# Response of the valley splitting in a gated silicon layer

## Question

A silicon MOS layer holds electrons of sheet density $n$ = 5 × 10¹² cm$^{-2}$ at one sharp interface, above a depletion charge of assumed sheet density $n_d$ = 5 × 10¹¹ cm$^{-2}$. Two valleys lie at $\pm k_0$ along the interface normal, with an assumed $k_0$ = 10 nm$^{-1}$ and an assumed Bloch factor $B$ = 0.3, defined below. The permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$ in SI units. Take $\varepsilon_r$ = 11.7 (compiled value at 300 K, Ioffe Institute), assumed to hold in the cold layer and in the barrier alike. The numerical results belong to this model.

Derive the valley splitting $E_v$. Then predict its response to each change below, first by reasoning and then by calculation. Parameters not named stay fixed, and $n_1$ = 5 × 10¹¹ cm$^{-2}$.

- (a) The gate halves $n$.
- (b) The gate raises $n$ by $n_1$.
- (c) A substrate bias raises $n_d$ by $n_1$, and the gate is readjusted to keep $n$ fixed.
- (d) The density $n_d$ rises by $n_1$ at fixed gate charge per area, $e(n+n_d)$.
- (e) The permittivity rises by a fraction $\eta$ = 0.1.
- (f) The barrier height doubles.

## Solution

### Premises

Silicon fills $z>0$ and the electron charge is $-e$. The potential energy is

$$V(z)=V_0\,\theta(-z)+U(z),\qquad U'(z)=eF(z),$$

where $V_0$ is the barrier height, $\theta$ the unit step and $F$ the electric field along $z$. The following premises hold before and after each change.

1. All electrons occupy one subband with a real, normalised envelope $\psi(z)$, which vanishes far from the interface. The effective mass $m$ is the same on both sides.
2. The electrons interact through the Hartree field of the envelope density $n\psi^2$.
3. The negative depletion charge lies deeper than the electrons, and the field vanishes beyond it.
4. The envelope, including its tail in the barrier, varies slowly on the length $1/k_0$. The valley coupling is taken in first-order degenerate perturbation theory and to leading order in $1/k_0$.
5. The product $u_+^*u_-$ of the periodic Bloch functions is replaced by its cell average $b$, and $B=|b|$.

### Valley coupling

The valley states $\psi\,u_\pm e^{\pm ik_0z}$ are coupled by

$$\Delta=b\int V\psi^2e^{-2ik_0z}\,dz=\frac{b}{2ik_0}\int (V\psi^2)'\,e^{-2ik_0z}\,dz .$$

The step contributes $-V_0\psi(0)^2\delta(z)$ to $(V\psi^2)'$. The rest is piecewise smooth, so a second integration by parts makes its contribution of order $k_0^{-2}$. Hence $\Delta=ibV_0\psi(0)^2/(2k_0)$. The two levels shift by $\pm|\Delta|$, giving

$$E_v=2|\Delta|=\frac{B\,V_0\psi(0)^2}{k_0}.\tag{1}$$

### Force balance

Multiply the envelope equation $-(\hbar^2/2m)\psi''+V\psi=E\psi$ by $2\psi'$ and integrate. The kinetic and energy terms are total derivatives and vanish, leaving $\int V(\psi^2)'dz=0$, or $\int V'\psi^2dz=0$. Therefore

$$V_0\psi(0)^2=e\langle F\rangle,\qquad \langle F\rangle=\int F\psi^2dz .\tag{2}$$

The force from the barrier balances the mean electric force.

### Mean field

Let $Q(z)=\int_z^\infty\psi^2dz'$ be the fraction of electrons deeper than $z$. Gauss's law gives $F=(e/\varepsilon)(n_d+nQ)$. Since $Q'=-\psi^2$,

$$\int Q\psi^2dz=\int_0^1Q\,dQ=\tfrac12$$

for any envelope. Thus $\langle F\rangle$ is the average of the gate-side field $e(n_d+n)/\varepsilon$ and the substrate-side field $en_d/\varepsilon$. Equations (1) and (2) then give

$$\boxed{E_v=\frac{Be\langle F\rangle}{k_0}=\frac{Be^2}{\varepsilon k_0}\left(n_d+\frac n2\right)}\tag{3}$$

Initially $\langle F\rangle$ = 46.4 MV/m and $E_v$ = 1.39 meV.

### Predictions by reasoning

**(a) A decrease by less than half.** The electrons' share of the mean field halves, while the depletion share remains.

**(b) An increase.** The gate-side field rises by $en_1/\varepsilon$ and the substrate-side field is unchanged, so their average rises by $en_1/(2\varepsilon)$.

**(c) An increase twice that of (b).** Both fields rise by $en_1/\varepsilon$.

**(d) An increase equal to that of (b), although $n$ falls by $n_1$.** The gate-side field is fixed and the substrate-side field rises by $en_1/\varepsilon$.

**(e) A decrease.** At fixed charges both fields scale as $1/\varepsilon$.

**(f) No change.** The mean field does not depend on the shape of the envelope. By (2), doubling $V_0$ halves $\psi(0)^2$, and the product in (1) stays the same.

### Calculation

Inserting the changed parameters in (3) gives:

| Change | Relative change of $E_v$ | In percent | New $E_v$ (meV) |
|---|---|---|---|
| (a) | $-n/[2(n+2n_d)]$ | -41.7 | 0.812 |
| (b) | $n_1/(n+2n_d)$ | +8.3 | 1.51 |
| (c) | $2n_1/(n+2n_d)$ | +16.7 | 1.62 |
| (d) | $n_1/(n+2n_d)$ | +8.3 | 1.51 |
| (e) | $-\eta/(1+\eta)$ | -9.1 | 1.27 |
| (f) | $0$ | 0 | 1.39 |

At fixed $n_d$ the splitting is linear in $n$, with intercept $Be^2n_d/(\varepsilon k_0)$ = 0.232 meV. Its logarithmic sensitivity is

$$\frac{\partial\ln E_v}{\partial\ln n}=\frac{n}{n+2n_d},$$

which equals 0.833 at the initial density. The sensitivity tends to 1 for $n\gg2n_d$, where the splitting becomes proportional to the carrier density, $E_v\simeq Be^2n/(2\varepsilon k_0)$.

How far is the splitting from being proportional to $n$? The plot shows (3) at fixed $B$, $k_0$ and $\varepsilon$ for $n_d$ = 5 × 10¹¹ cm$^{-2}$, for $n_d$ raised by $n_1$ as in (c), and for the proportional limit $n_d=0$. The lines are parallel, and the one for the initial $n_d$ lies 0.232 meV above the proportional limit at every density, so halving $n$ lowers $E_v$ by less than half, from 1.39 to 0.812 meV.

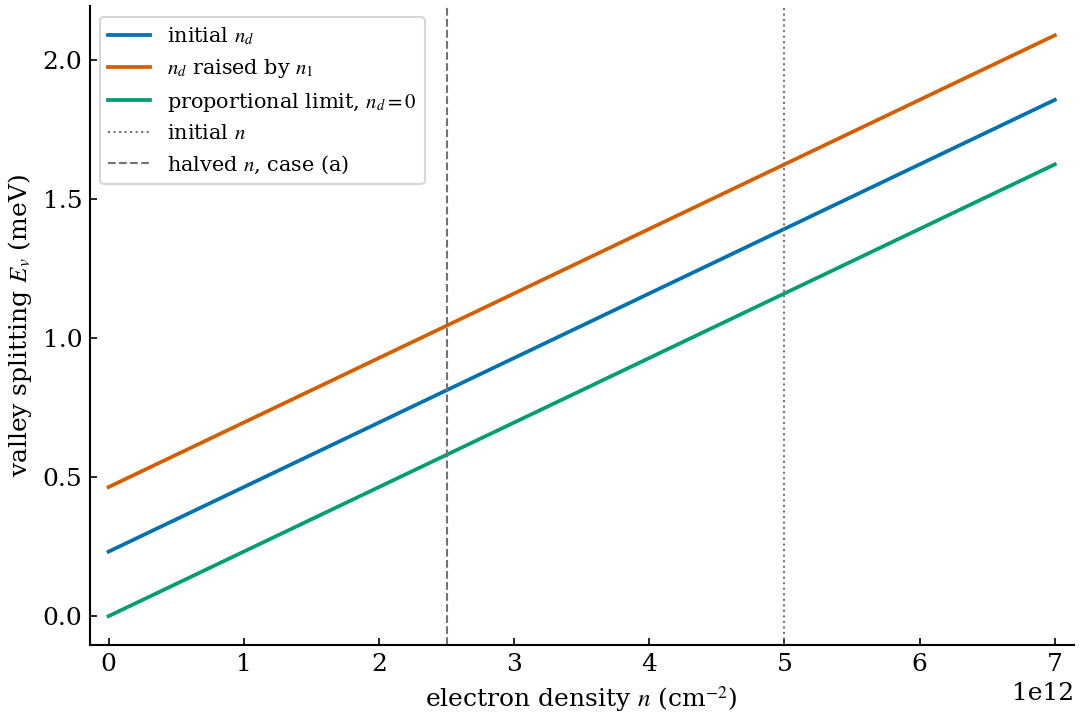

